# Appendix: A three-node model of the overlay potentiometer

## Premises and conventions

A damascene bar runs along the coordinate $s$. Two end taps, A at $s=-L/2$ and B at $s=+L/2$, are printed in the same layer as the bar. A third tap, M, is a via printed in the second layer and drawn at $s=0$. It lands at $s=x$, with $|x|<L/2$, so $x$ is the overlay error along the bar, counted positive towards B.

A constant current $I>0$ is fed beyond the end taps and flows from A to B. With $\phi$ the electric potential, the readings are $V_1=\phi_A-\phi_M$ and $V_2=\phi_M-\phi_B$. From them we form the length

$$\hat x=\frac{L}{2}\,\frac{V_1-V_2}{V_1+V_2}.\tag{1}$$

The premises are:

1. The bar is ohmic and isothermal.
2. Its resistance per unit length, $r$, is independent of $s$.
3. The taps are points and draw no current.

## Three nodes

Two independent voltages require three nodes, so the smallest model is the chain A–M–B, with resistances

$$R_1=r\left(\frac L2+x\right),\qquad R_2=r\left(\frac L2-x\right).$$

Set $\phi_B=0$ and $g_k=1/R_k$. Kirchhoff's current law at A and M reads

$$\begin{pmatrix}g_1&-g_1\\-g_1&g_1+g_2\end{pmatrix}\begin{pmatrix}\phi_A\\ \phi_M\end{pmatrix}=\begin{pmatrix}I\\0\end{pmatrix}.$$

The first row gives $V_1=IR_1$, and the sum of the rows gives $V_2=IR_2$. Hence

$$V_1-V_2=2Irx,\qquad V_1+V_2=IrL.\tag{2}$$

The product $Ir$ cancels in Eq. (1), leaving the potentiometer formula

$$\boxed{x=\frac L2\,\frac{V_1-V_2}{V_1+V_2}}\tag{3}$$

A bar of width $w$ and sheet resistance $R_s$ has $r=R_s/w$, so both quantities drop out. A resistance in series with the via carries no current and leaves the readings unchanged.

## Comparison with the general statement

Let the bar be a prism of arbitrary cross-section, with insulating side walls and equipotential end faces beyond A and B. Its conductivity $\sigma(y,z)>0$ may vary across the section but is independent of $s$.

The potential $\phi=\phi_0-Es$, with constants $\phi_0$ and $E$, drives a current density $\sigma E$ along the bar. This current is divergence-free and crosses neither the walls nor any internal interface. By the uniqueness theorem for steady conduction, it is the solution. Integration over the section gives

$$E=Ir,\qquad \frac1r=\iint\sigma\,dy\,dz.\tag{4}$$

Point taps therefore read $V_1=Ir(L/2+x)$ and $V_2=Ir(L/2-x)$, the voltages of the three-node chain. Equation (3) thus holds for every such prism. Each cross-section is an equipotential, so a sideways shift of the via changes neither reading while the via stays on the bar.

## Numerical example

Represent a copper damascene line by a model trench of width $w$ and depth $d$, with a liner of thickness $t$ on its floor and both walls. The core area is $S=(w-2t)(d-t)$. For core and liner resistivities $\rho_c$ and $\rho_l$, Eq. (4) becomes

$$\frac1r=\frac{S}{\rho_c}+\frac{wd-S}{\rho_l}.$$

Take $L$ = 10 µm, $I$ = 0.5 mA and $x$ = 10 nm. Assume $d$ = 100 nm, $t$ = 5 nm and $\rho_l$ = 2000 Ω nm. The widths and core resistivities in the table are also assumed, so all results are the model's.

| Bar | $w$ (nm) | $\rho_c$ (Ω nm) | $r$ (Ω/µm) | $V_1$ (mV) | $V_2$ (mV) | $\hat x$ (nm) |
|---|---|---|---|---|---|---|
| Reference | 200 | 25 | 1.38 | 3.46485 | 3.45102 | 10.0 |
| Narrower | 100 | 25 | 2.92 | 7.30907 | 7.27989 | 10.0 |
| More resistive | 200 | 50 | 2.76 | 6.92037 | 6.89274 | 10.0 |

The voltages scale with $r$, and all three bars return the same displacement.

## A via of finite length

To relax the point contact of premise 3, add nodes P and Q at the via edges, $s=x-a/2$ and $s=x+a/2$, with $|x|+a/2<L/2$. The bar joins them through the resistance $ra$. Contact resistances $R_P$ and $R_Q$ join them to M, and the voltmeter still draws no current.

With $R_\Sigma=ra+R_P+R_Q$, the path P–M–Q carries the current $i=Ira/R_\Sigma$. Then

$$V_1=Ir\left(\frac{L-a}{2}+x\right)+iR_P,\qquad V_2=Ir\left(\frac{L-a}{2}-x\right)+iR_Q,$$

and Eq. (1) gives

$$\hat x=\frac{L\,(x+x_0)}{L-\delta},\qquad \delta=\frac{ra^2}{R_\Sigma},\qquad x_0=\frac{a\,(R_P-R_Q)}{2R_\Sigma}.\tag{5}$$

The shunt shortens the electrical length by $\delta$, and unequal contacts add the offset $x_0$. Since $0<\delta<a$ and $|x_0|<a/2$, Eq. (3) is recovered as $a\to0$.

For the reference bar, assume $a$ = 100 nm and $R_P=R_Q$ = 1 Ω. Then $\delta$ = 6.47 nm, $x_0=0$ and $\hat x$ = 10.006 nm. Assuming instead $R_P$ = 1.1 Ω and $R_Q$ = 0.9 Ω leaves $\delta$ unchanged, but gives $x_0$ = 4.68 nm and $\hat x$ = 14.7 nm.

## A nonuniform bar

To relax premise 2, return to three nodes and let $r(s)=r_0(1+\beta s/L)$, with $|\beta|<2$. Taking $R_1$ and $R_2$ as the integrals of $r(s)$ over the two segments gives

$$\hat x=x-\frac{\beta\,(L^2-4x^2)}{8L}.\tag{6}$$

An assumed end-to-end change of $\beta$ = 1 % turns the displacement of 10 nm into a reading of −2.50 nm, of opposite sign. The level $r_0$ cancels from the voltage ratio, whereas its gradient along the bar appears as an overlay error.

The error caused by the gradient is a parabola, deepest at the centre of the bar, where it reaches −12.5 nm. The figure shows this error, $\hat x-x$, against $x$ for $L$ = 10 µm and $\beta$ = 1 %, together with that of a via of length $a$ = 100 nm on the uniform reference bar. With equal contacts of 1 Ω the via gives a straight line through the origin, of slope $\delta/(L-\delta)$, and the unequal contacts $R_P$ = 1.1 Ω and $R_Q$ = 0.9 Ω raise that line by very nearly $x_0$.

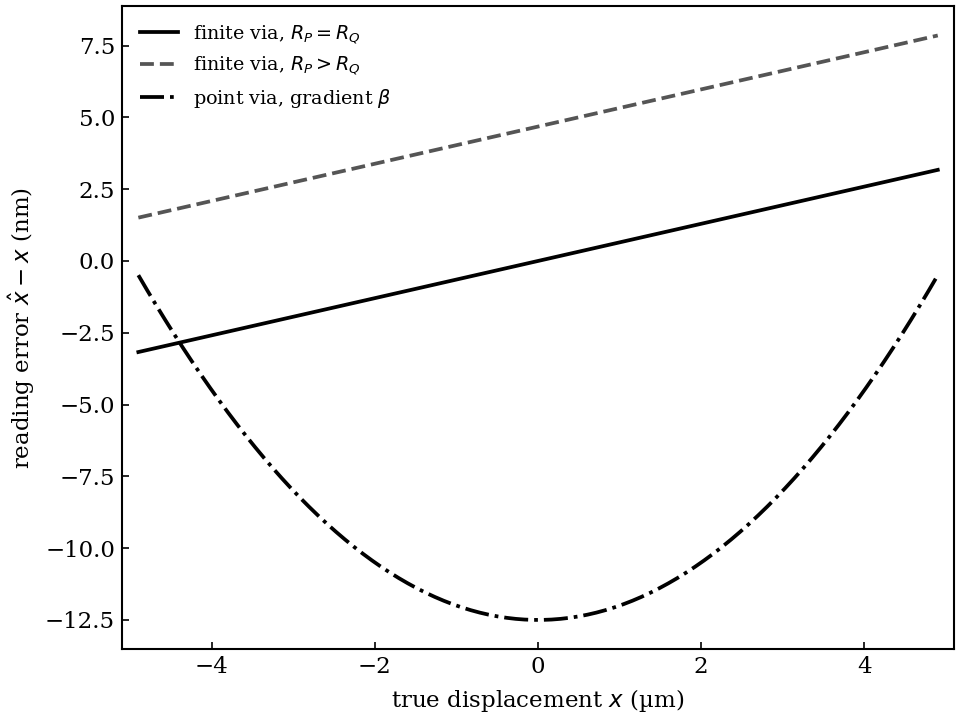

